# Quantum Nyquist formula for a thin-film metal resistor

## What I want to show

Let a linear two-terminal element of impedance $Z$ be in equilibrium at temperature $T$, with its terminals open. I want the spectral density of its voltage noise,

$$S_V(f)=4\,\mathrm{Re}\,Z(f)\;hf\left[\frac12+\frac{1}{e^{hf/k_BT}-1}\right],\qquad f>0,$$

and the power per unit bandwidth that the element can give to a cold matched line,

$$P_f=\frac{hf}{e^{hf/k_BT}-1}.$$

The zero-point term $\frac12$ stands in the first formula and is missing from the second. The derivation has to produce both facts.

## Premises and conventions

1. The isolated element has a Hamiltonian $H_0$ with discrete levels $E_n$ and states $|n\rangle$. At the end I let the levels become dense, so that spectra made of lines turn into smooth functions.
2. The element starts in the canonical state $\rho_0=e^{-\beta H_0}/\mathrm{Tr}\,e^{-\beta H_0}$, with $\beta=1/k_BT$ and occupation probabilities $p_n$.
3. The terminals have a flux operator $\Phi$ whose time derivative is the voltage operator $V$. A classical current $I(t)$ fed into the upper terminal adds $-I(t)\Phi$ to the Hamiltonian.
4. Harmonic quantities vary as $e^{-i\omega t}$, with $\omega=2\pi f$, and $\hbar=h/2\pi$. The impedance is the ratio of the mean voltage to the fed current, to first order in the current.
5. The noise spectrum is symmetrised and one-sided:

$$S_V(f)=2\int_{-\infty}^{\infty}\tfrac12\langle V(t)V(0)+V(0)V(t)\rangle\,e^{i\omega t}\,dt,\qquad \langle V^2\rangle=\int_0^\infty S_V(f)\,df .$$

I check premise 3 through the energy balance. With $H=H_0-I\Phi$ the voltage operator is

$$V=\frac{i}{\hbar}[H,\Phi]=\frac{i}{\hbar}[H_0,\Phi],$$

because $\Phi$ commutes with itself. The drive therefore leaves the form of $V$ unchanged. The internal energy changes at the rate

$$\frac{d\langle H_0\rangle}{dt}=\frac{i}{\hbar}\langle[H,H_0]\rangle=-I\,\frac{i}{\hbar}\langle[\Phi,H_0]\rangle=I\langle V\rangle .$$

This is the electrical power fed into the element, so the sign of the coupling is right.

## Step 1: the response to a current

In the interaction picture the first-order change of the state obeys

$$\frac{d\,\delta\rho}{dt'}=\frac{i}{\hbar}I(t')[\Phi(t'),\rho_0],$$

where $\Phi(t')$ evolves under $H_0$. I integrate from the distant past, multiply by $V(t)$ and take the trace. Cyclic permutation gives $\mathrm{Tr}\{[\Phi(t'),\rho_0]V(t)\}=\langle[V(t),\Phi(t')]\rangle$, and hence

$$\delta\langle V(t)\rangle=\int_{-\infty}^{t}r(t-t')I(t')\,dt',\qquad r(t)=\frac{i}{\hbar}\langle[V(t),\Phi(0)]\rangle .$$

The equilibrium mean of $V$ vanishes, since the diagonal elements of $[H_0,\Phi]$ are zero. The impedance is then

$$Z(\omega)=\lim_{\eta\to0^+}\int_0^\infty r(t)\,e^{i\omega t-\eta t}\,dt .$$

## Step 2: the resistance as a sum over transitions

I write $\omega_{mn}=(E_m-E_n)/\hbar$. The definition of $V$ gives $V_{mn}=i\omega_{mn}\Phi_{mn}$. Inserting a complete set of states,

$$\langle V(t)\Phi(0)\rangle=-i\sum_{mn}p_n\,\omega_{mn}|\Phi_{mn}|^2e^{-i\omega_{mn}t}.$$

In the product of opposite order I exchange the names $m$ and $n$, which gives

$$\langle \Phi(0)V(t)\rangle=-i\sum_{mn}p_m\,\omega_{mn}|\Phi_{mn}|^2e^{-i\omega_{mn}t}.$$

The difference, multiplied by $i/\hbar$, is

$$r(t)=\frac1\hbar\sum_{mn}(p_n-p_m)\,\omega_{mn}|\Phi_{mn}|^2e^{-i\omega_{mn}t}.$$

Exchanging $m$ and $n$ leaves the coefficient unchanged and reverses the sign in the exponent. The exponential can therefore be replaced by $\cos\omega_{mn}t$, so this expression is real and even in $t$. That lets me extend the integral for the real part of $Z$ to the full time axis:

$$\mathrm{Re}\,Z(\omega)=\frac12\lim_{\eta\to0^+}\int_{-\infty}^{\infty}r(t)\,e^{i\omega t-\eta|t|}\,dt .$$

Each exponential in $r(t)$ contributes

$$\int_{-\infty}^{\infty}e^{i(\omega-\omega_{mn})t-\eta|t|}dt=\frac{2\eta}{(\omega-\omega_{mn})^2+\eta^2}\;\longrightarrow\;2\pi\,\delta(\omega-\omega_{mn}).$$

With $|V_{mn}|^2=\omega_{mn}^2|\Phi_{mn}|^2$ I obtain, for $\omega>0$,

$$\mathrm{Re}\,Z(\omega)=\frac{\pi}{\hbar\omega}\sum_{mn}(p_n-p_m)|V_{mn}|^2\,\delta(\omega-\omega_{mn}).$$

For $\omega>0$ the delta function selects $E_m>E_n$, where $p_n>p_m$. Thus $\mathrm{Re}\,Z\ge0$: the element in equilibrium absorbs power from the source.

## Step 3: the noise as a sum over the same transitions

Before symmetrising, I define

$$G(\omega)=\int_{-\infty}^{\infty}\langle V(t)V(0)\rangle e^{i\omega t}dt=2\pi\sum_{mn}p_n|V_{mn}|^2\delta(\omega-\omega_{mn}).$$

At the opposite frequency, exchanging the names $m$ and $n$ gives

$$G(-\omega)=2\pi\sum_{mn}p_m|V_{mn}|^2\delta(\omega-\omega_{mn}).$$

Comparing both sums with Step 2,

$$G(\omega)-G(-\omega)=2\hbar\omega\,\mathrm{Re}\,Z(\omega).$$

So far the canonical form of $p_n$ has entered through the order of the probabilities and nothing else. Now I use its exponential form. On every line selected by the delta function $p_m=e^{-\beta\hbar\omega}p_n$, which gives detailed balance:

$$G(-\omega)=e^{-\beta\hbar\omega}G(\omega).$$

These are two linear equations for $G(\omega)$ and $G(-\omega)$. With $n(\omega)=1/(e^{\beta\hbar\omega}-1)$, their solution is

$$G(\omega)=2\hbar\omega\,\mathrm{Re}\,Z\,[n(\omega)+1],\qquad G(-\omega)=2\hbar\omega\,\mathrm{Re}\,Z\,n(\omega).$$

The factors joining $G$ and $\mathrm{Re}\,Z$ are continuous functions of $\omega$ for $\omega>0$. The relations therefore survive when the lines become dense and the weighted sums converge to smooth spectra.

## Step 4: the symmetrised spectrum

Stationarity gives $\langle V(0)V(t)\rangle=\langle V(-t)V(0)\rangle$, whose transform is $G(-\omega)$. By premise 5,

$$S_V(f)=2\cdot\tfrac12\,[G(\omega)+G(-\omega)]=2\hbar\omega\,\mathrm{Re}\,Z\,[2n(\omega)+1].$$

Since $\hbar\omega=hf$, this is the first result:

$$\boxed{S_V(f)=4\,\mathrm{Re}\,Z(f)\,hf\left[\frac12+\frac{1}{e^{hf/k_BT}-1}\right]=2hf\,\mathrm{Re}\,Z(f)\coth\frac{hf}{2k_BT}}$$

**A check of the factors.** I take a capacitor $C$ in parallel with an inductor $L$, so that $H_0=q^2/2C+\Phi^2/2L$ and $[\Phi,q]=i\hbar$. Then $V=q/C$, and with $\omega_0=1/\sqrt{LC}$,

$$q(t)=q\cos\omega_0t-\frac{\Phi}{L\omega_0}\sin\omega_0t,\qquad r(t)=\frac{\cos\omega_0t}{C}.$$

For positive frequencies $\mathrm{Re}\,Z=(\pi/2C)\,\delta(\omega-\omega_0)$. Integrating the boxed spectrum over $df=d\omega/2\pi$ gives

$$\langle V^2\rangle=\frac{\hbar\omega_0}{C}\left[\frac12+n(\omega_0)\right].$$

Directly, half the energy of each oscillator level is in the capacitor, so $\langle q^2\rangle/2C=\frac12\hbar\omega_0[\frac12+n(\omega_0)]$. Multiplying by $2/C$ gives the same $\langle V^2\rangle$.

## Step 5: the low-frequency limit with a bound

I set $x=hf/k_BT$. Relative to $4k_BT\,\mathrm{Re}\,Z$, the spectrum is

$$\frac{S_V}{4k_BT\,\mathrm{Re}\,Z}=\frac x2\coth\frac x2 .$$

The partial-fraction expansion of the hyperbolic cotangent reads

$$y\coth y=1+2\sum_{k=1}^{\infty}\frac{y^2}{y^2+\pi^2k^2}.$$

Each term is positive, and dropping $y^2$ from a denominator increases the term. With $\sum_k k^{-2}=\pi^2/6$ and $y=x/2$,

$$0<\frac x2\coth\frac x2-1<\frac{x^2}{12}\qquad(x>0).$$

Hence $S_V\to4k_BT\,\mathrm{Re}\,Z$ as $x\to0$ at fixed $\mathrm{Re}\,Z$, and the correction contains no term linear in $x$.

The two parts of the bracket behave differently. The thermal part alone gives

$$\frac{x}{e^x-1}=\frac x2\coth\frac x2-\frac x2,$$

which is lowered by $x/2$ at first order. The zero-point part adds this $x/2$ back.

How do the thermal and zero-point parts share the noise as the frequency rises? The plot shows both parts and their sum, relative to $4k_BT\,\mathrm{Re}\,Z$, as functions of $x$. The sum starts flat at the classical value 1 although the thermal part falls at once; the two parts are equal at $x=$ 1.10, and at large $x$ the sum approaches the zero-point line.

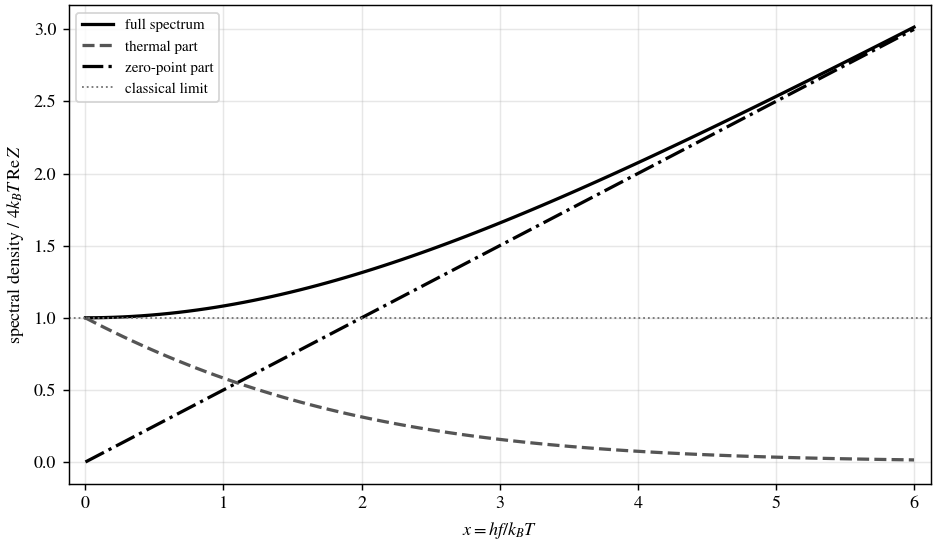

## Step 6: how much power can leave the element

Open-circuit noise is not yet power. I connect element 1, at temperature $T_1$, to element 2, at temperature $T_2$. Two further premises enter here:

- Both elements are linear at the operator level: each terminal voltage is the open-circuit noise operator plus the response to the current operator.
- The two noise operators $\mathcal E_1$ and $\mathcal E_2$ are uncorrelated and have the spectra $S_1$ and $S_2$ given by Step 4.

Let $I$ now be the current operator, flowing out of the upper terminal of 1 and into that of 2. The common terminal voltage $U$ satisfies, at each frequency,

$$U=\mathcal E_1-Z_1I=\mathcal E_2+Z_2I .$$

Solving for both quantities,

$$I=\frac{\mathcal E_1-\mathcal E_2}{Z_1+Z_2},\qquad U=\frac{Z_2\mathcal E_1+Z_1\mathcal E_2}{Z_1+Z_2}.$$

The mean power entering element 2 is $\frac12\langle UI+IU\rangle$. Its density in $f$ is the real part of the coefficient in $U$ times the conjugate coefficient in $I$, multiplied by the noise spectrum and summed over the two sources:

$$P_f=\frac{S_1\,\mathrm{Re}\,Z_2-S_2\,\mathrm{Re}\,Z_1}{|Z_1+Z_2|^2}.$$

Inserting Step 4 for both spectra, the two terms $\frac12$ cancel:

$$P_f=\mathcal T\,hf\,[n_1-n_2],\qquad \mathcal T=\frac{4\,\mathrm{Re}Z_1\,\mathrm{Re}Z_2}{|Z_1+Z_2|^2}.$$

Here $n_1$ and $n_2$ are the values of $n$ at the two temperatures. Equal temperatures give zero net power at every frequency.

To find the largest transfer I write $Z_j=R_j+iX_j$ with positive $R_j$. Then

$$|Z_1+Z_2|^2-4R_1R_2=(R_1-R_2)^2+(X_1+X_2)^2\ge0 .$$

So $\mathcal T\le1$, with equality for $Z_2=Z_1^*$. The net power is largest when, in addition, $T_2\to0$, because then $n_2\to0$ for $f>0$. Writing $T$ for $T_1$,

$$\boxed{P_f=\frac{hf}{e^{hf/k_BT}-1}}$$

For a resistor $Z_1=R$, a semi-infinite lossless line of characteristic impedance $R$ serves as element 2. A wave launched into it does not return, so its input voltage responds as $RI$. If the line is initially in its ground state, it acts as a matched load at $T_2\to0$. The boxed $P_f$ is then the net power entering the line per unit bandwidth.

If this match holds at all frequencies, the substitution $x=hf/k_BT$ gives the total power

$$\int_0^\infty P_f\,df=\frac{(k_BT)^2}{h}\int_0^\infty\frac{x\,dx}{e^x-1}=\frac{\pi^2}{6}\,\frac{(k_BT)^2}{h},$$

which is finite and independent of $R$.

## Numerical illustration: a thin-film metal resistor in the audio band

I take a thin-film metal resistor with $R=$ 1000 Ω at $T=$ 300 K, and a band from $f_1=$ 20 Hz to $f_2=$ 20000 Hz. As a model assumption, its impedance is real and equal to $R$ throughout the band. The resistor is in equilibrium, with no bias current.

At the upper band edge the ratio of quantum to thermal energy is

$$x_2=\frac{hf_2}{k_BT},$$

which evaluates to 3.20 × 10⁻⁹. The frequency at which $hf=k_BT$ is 6.25 × 10¹² Hz.

The boxed formula at $f_2$ gives $S_V=$ 1.66 × 10⁻¹⁷ V²/Hz. In a bandwidth of 1 Hz at this density the rms voltage is 4.07 × 10⁻⁹ V.

For the whole band I integrate the quantum spectrum:

$$v_{\rm rms}^2=\int_{f_1}^{f_2}S_V(f)\,df=4k_BTR\int_{f_1}^{f_2}\frac{hf}{2k_BT}\coth\frac{hf}{2k_BT}\,df .$$

The result is $v_{\rm rms}=$ 5.75 × 10⁻⁷ V. By Step 5, replacing the integrand by 1 changes $v_{\rm rms}^2$ by a relative amount below $x_2^2/12$, which is 8.5 × 10⁻¹⁹. Within this bound $v_{\rm rms}^2=4k_BTR(f_2-f_1)$.

A cold line of characteristic impedance $R$ receives from the same band

$$P_B=\int_{f_1}^{f_2}\frac{hf}{e^{hf/k_BT}-1}\,df ,$$

which is 8.28 × 10⁻¹⁷ W. At $f_2$ the zero-point part makes up the fraction $\tanh(x_2/2)$ of $S_V$, here 1.6 × 10⁻⁹. That part is present in the symmetrised voltage spectrum and contributes nothing to the power received by the line.